Fringing field under the centre of a CCD gate and its optimum depth

Conventions. The gates lie in the plane z = 0 and z counts depth from that plane. Charge is transferred along x, and nothing depends on the third coordinate. The gates touch without gaps. The half-space z > 0, gate insulator included, has one permittivity ε. Its space-charge density ρ(z) depends on depth alone and vanishes below some finite depth. The electrostatic potential φ is bounded, and E_x = −∂φ/∂x. V_j is the potential at the plane z = 0 under gate j. All gates are of one material, so differences between the V_j equal differences between the applied voltages.

The gate under study has length L, its centre at x = 0 and potential V₂. Its left neighbour is at V₁ and its right neighbour at V₃. Two drive patterns are treated:

Block pattern: all gates to the left are at V₁ and all gates to the right are at V₃.
Three-phase pattern: gates of equal length L repeat the sequence V₁, V₂, V₃ along the whole register.

Problem 1. Removing the space charge

Show that ρ(z) has no influence on the lateral field.

Solution. The potential obeys

∂²φ/∂x² + ∂²φ/∂z² = −ρ(z)/ε.

Define a function of depth alone,

g(z) = (1/ε) ∫₀^z dw ∫_w^∞ ρ(t) dt.

It satisfies g(0) = 0 and g″ = −ρ/ε, and it is constant below the charged layer, so it is bounded. Write φ = g + u. Then u is bounded, obeys Laplace's equation, and takes the gate potentials at z = 0. These conditions fix u uniquely, and they contain neither ρ nor ε. Since g does not depend on x,

E_x = −∂u/∂x.

The space charge shapes the potential in depth, while the gate potentials alone set the lateral field.

Problem 2. Each gate edge as a source

Express E_x through the potential steps at the gate edges.

Solution. For bounded, piecewise constant gate potentials V(s), Poisson's formula for the half-plane gives

u(x, z) = (1/π) ∫ V(s) K(x − s) ds, with K(s) = z/(s² + z²),

where the integral runs over the whole x axis. Because ∂K(x − s)/∂x = −∂K(x − s)/∂s, a gate at potential V between s = a and s = b contributes

(V/π) [K(x − a) − K(x − b)]

to ∂u/∂x. Each edge x_j is shared by two gates. The gate on its right contributes +V K(x − x_j)/π and the gate on its left −V K(x − x_j)/π. With ΔV_j the potential on the right minus that on the left,

E_x(x, z) = −(1/π) Σ_j ΔV_j z/[(x − x_j)² + z²].

For a gate that extends to infinity the far end contributes zero, since K vanishes there. For infinitely many gates of equal length the sum converges, since K falls as the inverse square of distance.

Problem 3. The field under the centre

Find E_x at x = 0 for the block pattern.

Solution. The block pattern has two edges with a potential step: V₂ − V₁ at x = −L/2 and V₃ − V₂ at x = +L/2. Both lie at the distance L/2 from the centre line, so they carry the same weight and V₂ cancels:

E_x(0, z) = −(V₃ − V₁) z/[π(z² + L²/4)].

For V₃ > V₁ the field points towards −x. The force on an electron then points towards +x, to the gate with the higher potential.

Problem 4. The optimum depth

Find the depth at which the magnitude of this field is largest, its value there, and the range of depths in which it is at least half as large.

Solution. Divide numerator and denominator by z:

|E_x(0, z)| = |V₃ − V₁| / {π [z + L²/(4z)]}.

The two terms in the bracket have the fixed product L²/4. By the inequality of arithmetic and geometric means their sum is at least L, with equality when they are equal. Hence

z_opt = L/2, |E_x|_max = |V₃ − V₁|/(πL).

The field is at least half of this maximum when z + L²/(4z) ≤ 2L, that is, when z² − 2Lz + L²/4 ≤ 0. The range is

(2 − √3) L/2 ≤ z ≤ (2 + √3) L/2.

Near the gate plane the field vanishes in proportion to z, because the gate is an equipotential. Far below it falls as 1/z, because the two edges then act as a single step of height V₃ − V₁.

Problem 5. The centre as the weakest point

Let V₂ = (V₁ + V₃)/2 in the block pattern. Show that for z ≤ L/√2 the lateral field under the gate, |x| ≤ L/2, is weakest at the centre.

Solution. Put a = L/2. Both steps equal (V₃ − V₁)/2, so

|E_x(x, z)| = |V₃ − V₁| z S(x)/(2π),

S(x) = 1/[(x − a)² + z²] + 1/[(x + a)² + z²].

Bringing S(x) − S(0) to a common denominator gives

S(x) − S(0) = 2x² (3a² − z² − x²) / {(a² + z²) [(x − a)² + z²] [(x + a)² + z²]}.

The denominator is positive. Under the gate x² ≤ a², so the bracket in the numerator is at least 2a² − z². This is not negative for z ≤ √2 a = L/√2. Therefore S(x) ≥ S(0), which proves the claim.

The optimum depth L/2 lies within this range. With the middle gate at the mean potential, the choice z = L/2 thus maximises the smallest lateral field that an electron meets under the gate, among all depths up to L/√2.

Problem 6. The three-phase pattern

In a three-phase register the potentials beyond the neighbours change again. Find the field under the centre, its optimum depth and its maximum.

Solution. The pattern has the period 3L. Edges of one kind therefore form a row with spacing 3L, and their kernels must be summed. The Fourier transform of K(s) is π exp(−|k|z), so Poisson's summation formula gives

Σ_n K(s − 3Ln) = [π/(3L)] [1 + 2 Σ_m exp(−mp) cos(mθ)],

with n over all integers, m = 1, 2, 3, …, p = 2πz/(3L) and θ = 2πs/(3L). The sum over m is the real part of a geometric series, and the result is

Σ_n K(s − 3Ln) = [π/(3L)] sinh p/(cosh p − cos θ).

Seen from x = 0, the three rows of edges are:

step V₂ − V₁ at s = L/2, cos θ = 1/2
step V₃ − V₂ at s = −L/2, cos θ = 1/2
step V₁ − V₃ at s = −3L/2, cos θ = −1

Again V₂ cancels, and

E_x(0, z) = −[(V₃ − V₁)/(3L)] [sinh p/(cosh p − 1/2) − sinh p/(cosh p + 1)]

= −[(V₃ − V₁)/(2L)] sinh p/[(cosh p − 1/2)(cosh p + 1)].

Write C = cosh p and use sinh² p = (C − 1)(C + 1). Setting the derivative with respect to p to zero and dividing by C + 1 leaves

C(C − 1/2) − (C − 1)(2C + 1/2) = 0, or C² − C − 1/2 = 0.

The root with C > 1 is C = (1 + √3)/2. The field magnitude is zero at p = 0, positive for p > 0 and tends to zero for large p, so this one stationary point is the maximum:

z_opt = [3L/(2π)] arcosh[(1 + √3)/2] = 0.397 L.

At this point sinh² p = C² − 1 = C − 1/2 = √3/2, which gives

|E_x|_max = κ |V₃ − V₁|/L, κ = 1/[(3 + √3) √(√3/2)] = 0.227.

The maximum is 0.713 times that of the block pattern. The reduction comes from the edges at ±3L/2, whose steps V₁ − V₃ oppose the sum of the two steps at ±L/2. For large p the magnitude approaches (|V₃ − V₁|/L) exp(−p), an exponential decay in place of the 1/z decay of the block pattern.

The three-phase field has its maximum closer to the gate plane than the block-pattern field, reaches a lower peak and falls off faster at large depth. The curves give the magnitude of E_x under the gate centre, in units of |V₃ − V₁|/L, against the scaled depth z/L, so they hold for any gate length and any V₃ ≠ V₁. The vertical lines mark the optimum depths, L/2 for the block pattern and 0.397 L for the three-phase pattern.

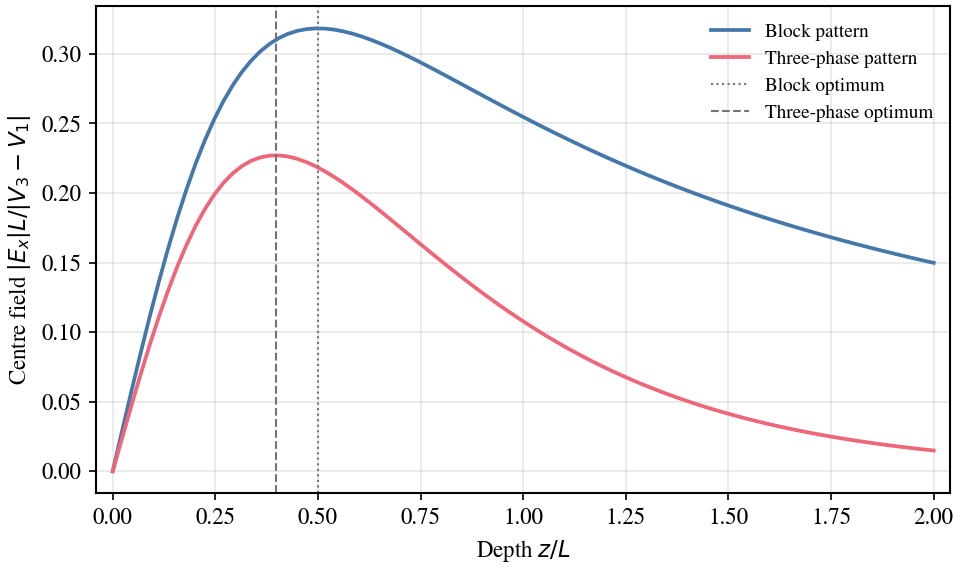

Problem 7. A low-voltage register

A register has gates of length 1000 nm. During a transfer V₁ = 0 V, V₂ = 1.65 V and V₃ = 3.3 V, taking the common gate-material offset as the zero of potential. Find the optimum depth and the largest centre field for both drive patterns, and compare the fields at depths of 100, 250, 500 and 1000 nm.

Solution. The difference that enters is V₃ − V₁ = 3.3 V.

Block pattern, from Problem 4:

z_opt = L/2 = 500 nm
|E_x|_max = (V₃ − V₁)/(πL) = 1.05 × 10⁴ V/cm

The field is at least half as large between the depths 134 nm and 1870 nm. Since V₂ is the mean of V₁ and V₃, Problem 5 applies: at z_opt the field is nowhere under the gate weaker than this centre value.

Three-phase pattern, from Problem 6:

z_opt = 397 nm
|E_x|_max = κ(V₃ − V₁)/L = 7490 V/cm

The formulas of Problems 3 and 6 give the following magnitudes under the gate centre.

Depth (nm) | Block pattern (V/cm) | Three-phase pattern (V/cm)
100 | 4040 | 3300
250 | 8400 | 6600
500 | 1.05 × 10⁴ | 7210
1000 | 8400 | 3560

In every row the three-phase field is the smaller one. For this register a channel meant for the block pattern belongs at 500 nm below the gate plane, and one meant for the three-phase pattern at 397 nm, if the centre field is to be largest. In both cases the field drives electrons towards the gate at 3.3 V.